# Addition energy of a quantum dot with discrete levels

**Conventions.** I take $e>0$, so an electron carries charge $-e$. $N$ is the number of electrons on the dot. The single-particle levels are ordered, $E_1\le E_2\le\dots$, and a degenerate level is listed once for each of its states. Energies are measured from the Fermi level of the grounded leads.

**Premises of the constant-interaction model.** The interaction of the dot electrons with each other and with the surrounding conductors is described by fixed capacitances. The levels $E_k$ depend neither on $N$ nor on the gate voltage.

## Problem 1: What does the charge cost?

The dot couples through capacitances $C_i$ to conductors held at voltages $V_i$. These are the plunger gate ($C_g$), other gates at fixed voltages, and two grounded leads. Find the part of the electrostatic energy that depends on $N$, including the work of the voltage sources.

**Solution.** Let $\phi$ be the potential of the dot and $C=\sum_i C_i$ its total capacitance. The dot charge is the sum of the charges on its sides of the capacitors:

$$-Ne=\sum_i C_i(\phi-V_i)\quad\Rightarrow\quad \phi=\frac{\sum_i C_iV_i-Ne}{C}.$$

The capacitors store $\tfrac12\sum_i C_i(\phi-V_i)^2$. Source $i$ has put the charge $C_i(V_i-\phi)$ on its plate and has done the work $V_iC_i(V_i-\phi)$. An electron that enters from a grounded lead adds no further work. I subtract the work from the stored energy:

$$F=\tfrac12\sum_i C_i(\phi-V_i)^2-\sum_i V_iC_i(V_i-\phi)=\tfrac12C\phi^2-\tfrac12\sum_iC_iV_i^2 .$$

The terms linear in $\phi$ have cancelled. The last sum does not depend on $N$, so I drop it.

The fixed gates enter $\phi$ through a constant. I absorb that constant by measuring the plunger voltage from a shifted zero:

$$V_g=V_g^{\rm applied}+\frac{1}{C_g}\sum_{i\ne g}C_iV_i .$$

Then $C\phi=C_gV_g-Ne$, and the charging energy is

$$F_N=\frac{(Ne-C_gV_g)^2}{2C}.$$

## Problem 2: What does one more electron cost?

Add the level energies, and find the electrochemical potential $\mu(N)=U(N)-U(N-1)$ and the addition energy $E_{\rm add}(N)=\mu(N+1)-\mu(N)$.

**Solution.** In the $N$-electron ground state the lowest $N$ levels are filled:

$$U(N)=\frac{(Ne-C_gV_g)^2}{2C}+\sum_{k=1}^{N}E_k .$$

In the difference $U(N)-U(N-1)$ the level sum leaves $E_N$. The squares give

$$\frac{(Ne-C_gV_g)^2-\big((N-1)e-C_gV_g\big)^2}{2C}=\frac{e\,\big[(2N-1)e-2C_gV_g\big]}{2C}.$$

Therefore

$$\mu(N)=E_N+\left(N-\tfrac12\right)\frac{e^2}{C}-e\,\frac{C_g}{C}\,V_g .$$

The gate term is the same for every $N$, so it drops out of the next difference:

$$\boxed{E_{\rm add}(N)=\frac{e^2}{C}+E_{N+1}-E_N}$$

The half in $N-\tfrac12$ has also dropped out. The step from $N$ to $N+1$ electrons costs a full $e^2/C$ more than the step before it, plus the distance between the two levels involved. Because the levels are ordered, $E_{\rm add}(N)\ge e^2/C>0$, and $\mu(N)$ increases strictly with $N$.

## Problem 3: Where are the conductance peaks?

The dot is weakly coupled to both leads, and I keep tunnelling to lowest order. The bias is vanishingly small and the temperature tends to zero. Find the gate voltages at which current flows, and their spacing.

**Solution.** With the lead Fermi level at zero, the dot settles at the $N$ that minimises $U(N)$. Since $\mu(N)$ increases with $N$, that minimum is found from signs alone. If $\mu(N)<0<\mu(N+1)$, every step up to $N$ lowers the energy and every step beyond raises it. The charge is then fixed at $N$, both adding and removing an electron cost a finite energy, and the current is blocked.

The blockade lifts when two neighbouring charge states have the same energy, $U(N)=U(N-1)$, which means $\mu(N)=0$. An electron can then enter from one lead and leave to the other at no cost. Solving for the gate voltage gives the position of peak $N$:

$$V_g^{(N)}=\frac{C}{eC_g}\left[E_N+\left(N-\tfrac12\right)\frac{e^2}{C}\right].$$

The spacing of neighbouring peaks follows by subtraction:

$$\boxed{\Delta V_g(N)=V_g^{(N+1)}-V_g^{(N)}=\frac{C}{C_g}\,\frac{E_{\rm add}(N)}{e}}$$

Written out, $\Delta V_g(N)=e/C_g+(C/C_g)(E_{N+1}-E_N)/e$. The charging part depends on $C_g$ alone, while the level part is magnified by $C/C_g$. The shift of the voltage zero in Problem 1 cancels in the spacing.

## Problem 4: How do I get the factor $C_g/C$?

The spacing is a voltage, and I want an energy. Apply a voltage $V_s$ to the source, keep the drain grounded, and find the largest bias at which the dot can still be blocked with $N$ electrons.

**Solution.** The source voltage does two things. It moves the Fermi level of the source to $-eV_s$, and through the source capacitance $C_s$ it shifts every $\mu(N)$ by the same amount $-eC_sV_s/C$. The differences $\mu(N+1)-\mu(N)$ are untouched.

The charge stays at $N$ if neither lead can supply an electron and neither can accept one. Both Fermi levels must therefore lie between $\mu(N)$ and $\mu(N+1)$. Two levels a distance $e|V_s|$ apart fit into this window if

$$e|V_s|<E_{\rm add}(N).$$

When this holds, a suitable gate voltage exists, because $V_g$ shifts all $\mu(N)$ rigidly. The blockaded region in the plane of $V_g$ and $V_s$ thus closes at $e|V_s|=E_{\rm add}(N)$, whatever the value of $C_s$. Its extent along the gate axis at zero bias is $\Delta V_g(N)$. The ratio of the two readings is the lever arm:

$$\alpha_g\equiv\frac{C_g}{C}=\frac{E_{\rm add}(N)}{e\,\Delta V_g(N)} .$$

## Problem 5: What does degeneracy do to the spacings?

Let each orbital $j=1,2,\dots$ have energy $\varepsilon_j$ and hold $g$ electrons, and let $\Delta_j=\varepsilon_{j+1}-\varepsilon_j>0$. Find the sequence of addition energies for $g=2$ and $g=4$.

**Solution.** Orbital $j$ supplies the levels $E_k$ with $k=g(j-1)+1,\dots,gj$. Two consecutive levels differ only where one orbital is full and the next begins, at $N=gj$. Hence

$$E_{\rm add}(N)=\begin{cases}e^2/C+\Delta_j, & N=gj,\\[2pt] e^2/C, & \text{otherwise.}\end{cases}$$

- **Spin degeneracy, $g=2$.** For odd $N$ the next electron joins the one already in the orbital and pays $e^2/C$. For even $N$ it must open a new orbital and pays $e^2/C+\Delta_{N/2}$. The spacings alternate between even and odd $N$.
- **Spin and valley degeneracy, $g=4$.** Three spacings of $e^2/C$ are followed by one of $e^2/C+\Delta_j$, at $N=4,8,12,\dots$

The enlarged spacing recurs every $g$ electrons. The sequence of values is strictly periodic if all $\Delta_j$ are equal.

Adding the $g$ addition energies that end at $N=gj$ gives a sum rule:

$$\sum_{N=g(j-1)+1}^{gj}E_{\rm add}(N)=g\,\frac{e^2}{C}+\Delta_j .$$

## Problem 6: What if the quartet is split?

Take $g=4$ at zero magnetic field. A perturbation that respects time reversal acts on the four spin-valley states of each orbital. Which splittings are possible, and what do they do to the spacings?

**Solution.** For a single electron with a time-reversal-symmetric Hamiltonian, Kramers' theorem makes every level at least twofold degenerate. Four states can then remain a quartet or form two doublets. An example is

$$H_\delta=\frac{\delta}{2}\,\tau_z s_z ,$$

where $\tau_z=\pm1$ labels the valley and $s_z=\pm1$ the spin. Time reversal flips both signs, so the product is unchanged. The eigenvalues are $-\delta/2$ and $+\delta/2$, each twice.

I take the same $\delta$ for all orbitals, with $0\le\delta\le\Delta_j$ so that the orbitals do not interleave. The levels of orbital $j$ are then $\varepsilon_j-\delta/2$ (twice) and $\varepsilon_j+\delta/2$ (twice). The boxed formula of Problem 2 gives

| $N$ | $E_{\rm add}(N)$ |
|---|---|
| $4j-3$ | $e^2/C$ |
| $4j-2$ | $e^2/C+\delta$ |
| $4j-1$ | $e^2/C$ |
| $4j$ | $e^2/C+\Delta_j-\delta$ |

The splitting moves an energy $\delta$ from the fourth spacing to the second, so the sum rule of Problem 5 survives. The orbital distance follows from three spacings:

$$\Delta_j=E_{\rm add}(4j)+E_{\rm add}(4j-2)-2E_{\rm add}(4j-3).$$

For $\delta<\Delta_j/2$ the spacing at $N=4j$ remains the largest of its four. If all $\Delta_j$ equal $\Delta$ and $\delta=\Delta/2$, the second and fourth spacings coincide. The fourfold period then turns into an even-odd alternation, even though each orbital still holds four electrons.

## Problem 7: A gate-defined dot in bilayer graphene

I model an electron dot in bilayer graphene that is defined by gates at fixed voltages and filled by a plunger gate. Each orbital has two spin and two valley states. The model parameters are all assumed:

- charging energy $e^2/C$ = 4 meV,
- lever arm $\alpha_g$ = 0.1,
- orbital energies $\varepsilon_1,\varepsilon_2,\varepsilon_3$ = 2.0, 3.6 and 4.8 meV.

Predict the spacings of the first nine peaks, first for unsplit quartets and then for an assumed splitting $\delta$ = 0.4 meV. The magnetic field is zero, and the premises of Problem 3 hold.

**Solution.** The constant offset from the gates at fixed voltages shifts all peaks together, by Problem 1, and cancels in the spacings. The orbital distances are $\Delta_1$ = 1.60 meV and $\Delta_2$ = 1.20 meV. The charging part of each spacing is

$$\frac{e}{C_g}=\frac{e^2/C}{e\,\alpha_g},$$

which is 40.0 mV. I insert the levels into $E_{\rm add}(N)=e^2/C+E_{N+1}-E_N$ and divide by $e\alpha_g$:

| $N$ | $E_{\rm add}$ (meV), $\delta=0$ | $\Delta V_g$ (mV), $\delta=0$ | $E_{\rm add}$ (meV), split | $\Delta V_g$ (mV), split |
|---|---|---|---|---|
| 1 | 4.00 | 40.0 | 4.00 | 40.0 |
| 2 | 4.00 | 40.0 | 4.40 | 44.0 |
| 3 | 4.00 | 40.0 | 4.00 | 40.0 |
| 4 | 5.60 | 56.0 | 5.20 | 52.0 |
| 5 | 4.00 | 40.0 | 4.00 | 40.0 |
| 6 | 4.00 | 40.0 | 4.40 | 44.0 |
| 7 | 4.00 | 40.0 | 4.00 | 40.0 |
| 8 | 5.20 | 52.0 | 4.80 | 48.0 |

**Unsplit quartets.** The peaks come in groups of four. Within a group they are separated by $e/C_g$, and the wider gaps at $N=4$ and $N=8$ mark the filled orbitals. The two wide gaps differ because $\Delta_1\ne\Delta_2$. By Problem 4, the blockaded region with four electrons closes at a source voltage of magnitude 5.60 mV.

**Split quartets.** The gaps at $N=2$ and $N=6$ widen by $\delta/(e\alpha_g)$, which is 4.00 mV, and those at $N=4$ and $N=8$ shrink by the same amount. Since $\delta$ is smaller than both $\Delta_1/2$ and $\Delta_2/2$, the filled orbitals still show the widest gap of their group.

How large can the splitting become before a filled orbital no longer shows the widest gap of its group? The plot shows the peak spacings against $\delta$, with $e^2/C$ = 4 meV, $\alpha_g$ = 0.1 and the orbital energies held fixed. The falling line for $N=8$ meets the rising line for $N=2$ and $N=6$ at $\delta=\Delta_2/2$ = 0.60 meV, and the line for $N=4$ meets it at $\delta=\Delta_1/2$ = 0.80 meV; beyond each crossing the widest gap lies at half filling of the orbital.

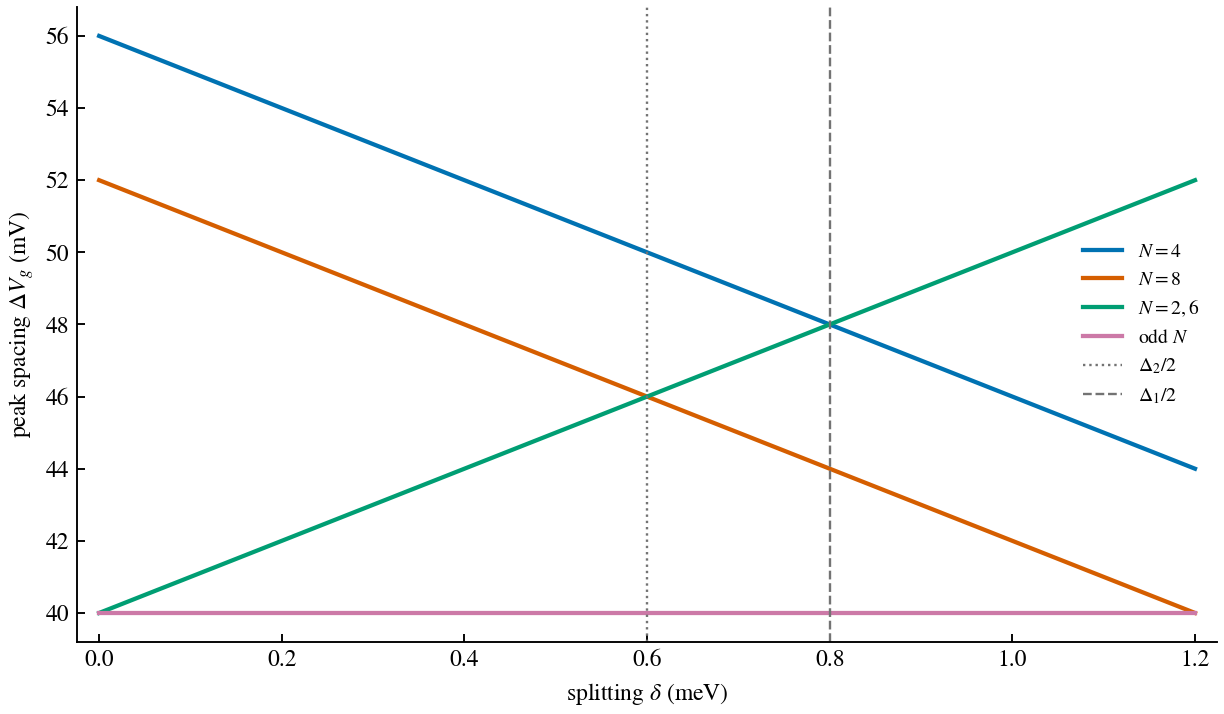

**Reading the table backwards.** From the split column, the combination of Problem 6 returns the orbital distance

$$\Delta_1=e\alpha_g\left[\Delta V_g(4)+\Delta V_g(2)-2\,\Delta V_g(1)\right],$$

with the value 1.60 meV that I put in. The distance from the first peak to the ninth is

$$V_g^{(9)}-V_g^{(1)}=\frac{1}{e\alpha_g}\left[8\,\frac{e^2}{C}+\varepsilon_3-\varepsilon_1\right],$$

or 348 mV, with or without the splitting: both end levels, $E_1$ and $E_9$, are lowered by the same $\delta/2$.